Negative charging limit with a monoenergetic electron flood

1. Premises and conventions

An ion beam brings positive charge to an insulating surface, and a flood of electrons brings negative charge. We find the potential at which the two currents cancel when the flood is in excess, and the lowest potential to which the flood can drive the surface.

The elementary charge is e > 0 and the electron mass is m. The beam and flood current densities are magnitudes, per unit area of wafer. The net current density J_net counts as positive when it adds positive charge to the surface. The flood energy E0 defines a voltage

U0 = E0/e.

If E0 is stated in eV, U0 has the same numerical value in volts.

P1. Geometry. The system is planar and laterally uniform. The z axis points toward the wafer. A reference plane at z = 0 is held at potential zero. A vacuum gap extends to the insulator surface at z = L, whose potential is V. The insulator has thickness d and relative permittivity εr, and rests on a conducting substrate at potential zero.

P2. Fields. There is no magnetic field. The space charge of the particles in the gap is left out. Electrons cross the gap without collisions and obey nonrelativistic mechanics.

P3. Flood. Electrons enter through the reference plane, all with kinetic energy E0. Their flux per unit solid angle is proportional to cos θ, where θ is the angle between the velocity and the z axis. The entering current density is J_e, independent of V. At V = 0 all of it reaches the surface, so J_e is the zero-potential current density.

P4. Beam. Positive ions reach the surface with current density J_b > 0. They eject g ≥ 0 secondary electrons per elementary charge delivered. Neither J_b nor g depends on V.

P5. Surface. A flood electron that reaches the surface stays there and ejects no other electron. All deposited charge lies in a sheet at z = L. The insulator does not conduct.

P6. Outgoing electrons. An electron that crosses the reference plane going away from the wafer is removed.

P7. Time dependence. Charging is quasi-static: at each instant the currents have the steady values that belong to the instantaneous V.

The derivation covers V ≤ 0. Section 8 relaxes P3 and P5.

2. Field and stored charge

By P1 and P2 the potential φ obeys d²φ/dz² = 0 in the gap. With φ(0) = 0 and φ(L) = V,

φ(z) = Vz/L.   (1)

The z component of the field in the gap is −V/L. Inside the insulator the potential goes linearly from V to zero over the distance d, so the field there is +V/d.

Gauss's law equates the surface charge density σ to the jump of the displacement field across z = L:

σ = ε0εr(V/d) − ε0(−V/L) = CV,

C = ε0(εr/d + 1/L).   (2)

C is the capacitance per unit area. A negative surface charge gives V < 0, and the field in the insulator then has magnitude |V|/d.

3. Distribution of normal energy in the flood

By P3 the current density entering within the solid angle dΩ = sin θ dθ dψ, with ψ the azimuth, is A cos θ dΩ for some constant A. Over the forward hemisphere,

∫ cos θ dΩ = 2π ∫ cos θ sin θ dθ = π   (θ from 0 to π/2).

The total must be J_e, so A = J_e/π:

dJ = (J_e/π) cos θ dΩ.   (3)

Integration over the azimuth gives

dJ = 2J_e cos θ sin θ dθ.   (4)

Define the normal energy W as the kinetic energy of the z motion at the reference plane:

W = ½mv_z² = E0 cos²θ.

As θ goes from 0 to π/2, W falls monotonically from E0 to 0, with |dW| = 2E0 cos θ sin θ dθ. Dividing (4) by this, the angular factor cancels:

dJ/dW = J_e/E0   for 0 ≤ W ≤ E0.   (5)

The flood has a single total energy, but its current is spread uniformly over the normal energies from 0 to E0.

4. Flood current that reaches the surface

The field has no component along the surface. The tangential velocity of an electron is therefore conserved, and with it the tangential kinetic energy E0 sin²θ.

The potential energy of an electron is −eφ. Subtracting the constant tangential part from the conserved total energy leaves ½mv_z² − eφ(z) = W. With (1),

½mv_z² = W + eVz/L.   (6)

For V < 0 the right side decreases with z and is smallest at the surface. There are two cases.

• W > e|V|. The right side stays positive across the gap, and the electron lands.

• W < e|V|. The right side vanishes at z = LW/(e|V|) < L. The electron turns there, returns to the reference plane and is removed (P6).

The borderline W = e|V| is a single point of the continuous distribution (5) and carries no current.

Write u = −V/U0 for the barrier height in units of the flood energy. For 0 ≤ u ≤ 1 the landing condition reads cos²θ > u. The electrons that land are those that enter within a cone of half-angle θ_c, where

cos²θ_c = u.   (7)

Their current density J_f follows by integrating (5) over W from e|V| to E0:

J_f = (J_e/E0)(E0 − e|V|) = J_e(1 − u).

Integrating (4) over θ from 0 to θ_c gives the same value, J_e sin²θ_c. For u > 1 no electron has enough normal energy, because W ≤ E0. Hence

J_f(V) = J_e(1 + V/U0)   for −U0 ≤ V ≤ 0,
J_f(V) = 0   for V < −U0.   (8)

The collected current falls linearly from J_e at V = 0 to zero at V = −U0.

5. Current balance and floating potential

The ions deliver positive charge at the rate J_b per unit area. A secondary electron leaves the surface moving toward the reference plane. For V < 0 the force on it, eV/L along z, points the same way, and for V = 0 there is no force. It therefore escapes, whatever its emission energy, and leaves a charge +e behind. The positive charging current density is

J_+ = J_b(1 + g).   (9)

By P5 the flood is the remaining current, so J_net = J_+ − J_f. With (8),

J_net(V) = J_+ − J_e(1 + V/U0)   for −U0 ≤ V ≤ 0,
J_net(V) = J_+   for V < −U0.   (10)

The surface floats at the potential V_f at which J_net = 0. Define the current ratio

r = J_+/J_e = J_b(1 + g)/J_e.

Existence and uniqueness follow from (10). For V ≤ −U0 the net current equals J_+ > 0, so there is no zero in that range. Between −U0 and 0 it is continuous and strictly decreasing, from J_+ to J_+ − J_e. It thus has a zero at negative V if and only if J_+ < J_e, that is r < 1, and then it has just one. We call this case overflooding.

Setting the first line of (10) to zero gives 1 + V_f/U0 = r, or

V_f = −(E0/e)[1 − J_b(1 + g)/J_e]   for J_b(1 + g) < J_e.   (11)

With E0 entered as a number of eV, the prefactor is −E0 volts.

Consequences of (11):

• Since 0 < r < 1, the floating potential lies in the interval −U0 < V_f < 0.

• V_f depends on the currents through their ratio. It does not depend on d, εr or L.

• V_f tends to zero as J_e falls to J_+. For r > 1 the net current is positive at every V ≤ 0, so no negative floating potential exists. Equation (11) does not extend to that case, because (8) and (9) were derived for V ≤ 0.

• More flood lowers the potential at a decreasing rate: dV_f/dJ_e = −U0J_+/J_e².

• The distance from the cutoff is V_f + U0 = U0J_+/J_e. It tends to zero as J_e → ∞ or J_b → 0, so V_f approaches −U0 from above.

The state of the landing electrons follows from the same relations. At the floating potential u = 1 − r. By (7), sin²θ_c = r. The fraction r of the flood current lands and the fraction 1 − r is turned back. By energy conservation each landing electron has the kinetic energy

E_L = E0 + eV_f = rE0.   (12)

The landing particle flux is J_f/e = J_+/e. The flood therefore delivers kinetic energy to the surface at the rate, per unit area,

P = (J_+/e)E_L = U0J_+²/J_e.   (13)

At fixed beam current this power falls as J_e rises: the number of electrons landing is fixed by the balance, and each arrives with less energy.

6. Approach to the floating potential

Charge conservation gives dσ/dt = J_net. With (2) and P7,

C dV/dt = J_net(V).   (14)

Take r < 1 and −U0 ≤ V ≤ 0. By (11), J_+ = J_e(1 + V_f/U0). Substituting this into (10),

J_net = −(J_e/U0)(V − V_f).

Equation (14) becomes

dV/dt = −(V − V_f)/τ,   τ = CU0/J_e.   (15)

For an initial potential V_i between −U0 and 0 the solution is

V(t) = V_f + (V_i − V_f) exp(−t/τ).   (16)

It moves monotonically from V_i toward V_f. It therefore stays in the interval where the linear form of J_net holds, and (16) is valid for all t ≥ 0. Any displacement from V_f decays, so the floating potential is stable. The time constant does not contain the beam current, since J_+ is independent of V.

An initially uncharged surface has V_i = 0 and follows

V(t) = V_f[1 − exp(−t/τ)].   (17)

Its initial slope is V_f/τ = −(J_e − J_+)/C, which is the full excess flood current charging the capacitance C.

A surface prepared below −U0 receives no flood electrons. By (10) and (14) it rises at the constant rate J_+/C until it reaches −U0, and follows (16) from then on.

7. The charging limit

Lemma. Let V(t) obey (14), and let J_net ≥ 0 whenever V is below some level V*. If V(0) ≥ V*, then V(t) ≥ V* at all later times.

Proof. Suppose V(t₁) < V* at some t₁ > 0. Since V is continuous, there is a last time t₀ before t₁ at which V = V*. Between t₀ and t₁ the potential is below V*, so dV/dt ≥ 0 there. Integrating gives V(t₁) ≥ V(t₀) = V*, which contradicts the supposition.

Apply the lemma with V* = −U0. Below this level J_net = J_+ ≥ 0, by (10). A surface that starts at or above −U0 therefore obeys

V(t) ≥ −E0/e   for all t ≥ 0.   (18)

The proof uses no value of J_e. It still holds if J_e and J_b vary in time, or if the beam is switched off. Overflooding with electrons of energy E0, in eV, can therefore never drive the surface below −E0 volts. The flood current decides how close the surface comes to this limit, and the flood energy decides where the limit lies.

8. Relaxing the premises

(a) Other angular distributions. Every electron of energy E0 has W ≤ E0, whatever its direction. By (6) none lands when V < −U0. The limit (18) thus holds for any angular distribution.

The linear dependence on r in (11) belongs to the cosine law. To see this, replace (3) by the normalised family

dJ = J_e[(n + 1)/(2π)] cosⁿθ dΩ,   n ≥ 0.

Put μ = cos θ and integrate over the azimuth, which gives J_e(n + 1)μⁿ dμ. The landing condition is still μ > √u. Integration from √u to 1 yields

J_f = J_e[1 − u^((n + 1)/2)].

The balance J_f = J_+ then gives the floating potential

V_n = −U0(1 − r)^(2/(n + 1)).   (19)

For n = 1 this is (11). As n → ∞ the flood becomes a beam at normal incidence, and V_n → −U0 for every r < 1.

(b) Re-emission and leakage. Drop two parts of P5. Let each landing flood electron send back on average δ ≥ 0 electrons, counting both backscattered and secondary ones. They escape by the argument of section 5. Let the insulator also pass a current that tends to discharge the surface, adding J_leak ≥ 0 when V < 0. Then

J_net = J_+ − (1 − δ)J_f + J_leak.   (20)

For V < −U0 we have J_f = 0, so J_net = J_+ + J_leak ≥ 0. The lemma gives (18) again, for any dependence of δ on landing energy and angle and of J_leak on V.

For a cosine flood with constant currents and r < 1 there is a sharper bound. The current (20) exceeds (10) by δJ_f + J_leak ≥ 0, and (10) is positive for V < V_f. The lemma applies with V* = V_f. A surface that starts uncharged thus stays at or above the value (11): re-emission and leakage cannot deepen the negative charging.

(c) Constant yield and ohmic leakage. Take δ constant and J_leak = −GV, with G ≥ 0 the conductance per unit area. For the cosine flood, the zero of (20) satisfies

J_+ − (1 − δ)J_e(1 + V/U0) − GV = 0.

Collecting the terms in V gives the floating potential

V_δ = −U0[(1 − δ)J_e − J_+]/[(1 − δ)J_e + GU0],   (21)

valid for (1 − δ)J_e > J_+. It reduces to (11) for δ = 0 and G = 0. If δ ≥ 1 − r, then (1 − δ)J_f < J_+ at every V < 0. The net current (20) is then positive there, and no negative floating potential exists.

(d) An added slow flood. Return to P5 and add a second group of flood electrons, of energy E1 < E0 and any current density. Their landing current vanishes for V < −E1/e and does not decrease as V rises. The total net current therefore remains strictly decreasing between −U0 and 0, and has at most one zero there.

If E1 < e|V_f|, with V_f from (11), no slow electron lands at V_f. Then V_f is still a zero of the net current, and hence the floating potential. Under this condition the fast electrons set the steady potential, however large the slow current is.

9. Keeping the insulator field below a set value

Return to P1–P7 with r < 1. Let the field in the insulator be required not to exceed F_m. By section 2 this means |V| ≤ V_m, where V_m = F_m d.

If U0 ≤ V_m, the limit (18) meets the requirement for every flood current.

If U0 > V_m, the steady state meets it when U0(1 − r) ≤ V_m. Solving for the flood current,

J_e ≤ J_m = J_+U0/(U0 − V_m).   (22)

The permitted relative excess of flood over positive current is

(J_m − J_+)/J_+ = V_m/(U0 − V_m),   (23)

which shrinks as the flood energy rises.

If J_e > J_m, then |V_f| > V_m, and an initially uncharged surface reaches the set value in a finite time t_m. Putting V = −V_m in (17) gives exp(−t_m/τ) = 1 − V_m/|V_f|, so

t_m = −τ ln(1 − V_m/|V_f|).   (24)

10. Numerical illustration: primary electrons leaking onto an oxide wafer

The primary electrons of a flood source, of energy E0 = 300 eV, leak directly onto an oxide-covered wafer during implantation. We treat this as a model system obeying P1–P7: the primaries arrive with a cosine flux distribution, and the oxide retains every one that lands. The following parameters are assumed, and the results are those of the model.

• Current density of the primaries at zero potential: J_e = 1 mA/cm².
• Beam current density: J_b = 0.1 mA/cm².
• Ion-induced electron yield: g = 1.
• Oxide thickness and relative permittivity: d = 500 nm, εr = 4.
• Gap width: L = 5 mm.
• Permitted oxide field: F_m = 1 MV/cm.

Floating potential. From (9), J_+ = 0.20 mA/cm², so r = 0.20. This is below 1, and (11) applies:

V_f = −300 V × (1 − 0.20) = −240 V.

The surface floats 60 V above the limit of −300 V.

Landing electrons. By (7), the primaries that land are those entering within θ_c = 26.6° of the normal. They carry 20 % of the entering current. By (12) each lands with E_L = 60 eV, and by (13) they deliver P = 12 mW/cm².

Charge and field. From (2), C = 7.08 nF/cm². The floating surface holds C|V_f|/e = 1.06 × 10¹³ excess electrons per cm². The oxide field is |V_f|/d = 4.8 MV/cm, which exceeds F_m.

Time scale. From (15), τ = 2.13 ms. The permitted voltage is V_m = 50 V. By (24), an initially uncharged surface reaches it after t_m = 0.496 ms.

Permitted current. By (22), for overflooding (J_e > J_+) the steady field stays within F_m if J_e does not exceed J_m = 0.24 mA/cm². By (23), this is an excess of 20 % over J_+.

Relaxed premises. By section 8(d), an added slow flood of energy below 240 eV leaves V_f unchanged. By section 8(b), re-emission and leakage cannot take an initially uncharged surface below −240 V. By section 8(c), a constant re-emission yield δ of 0.80 or more removes the negative floating potential.

Saturation. With the beam unchanged and P1–P7 in force, ten times the assumed primary current gives V_f = −294 V, and a hundred times gives -299.4 V. By (18), no current of these primaries takes an initially uncharged surface below −300 V. For overflooding (r < 1), such a surface stays between V_f and 0 by (17), so the oxide field stays below U0/d = 6.0 MV/cm.

The current balance (11) gives the floating potential plotted here against J_e, at fixed E0 = 300 eV and J_+ = 0.20 mA/cm², together with (19) for a broader (n = 0) and a narrower (n = 4) angular distribution. For the cosine flood, V_f starts from zero at J_e = J_+ and already passes −V_m = −50 V at J_m = 0.24 mA/cm². A narrower flood charges the surface more deeply at the same current, but all three curves approach the same limit of −300 V from above.

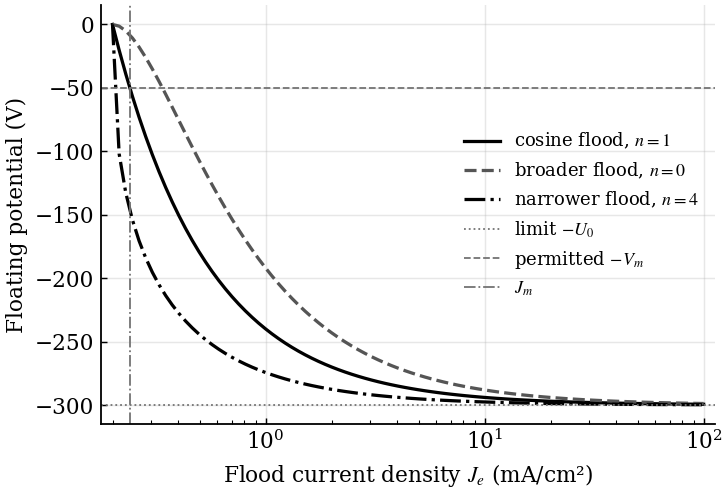

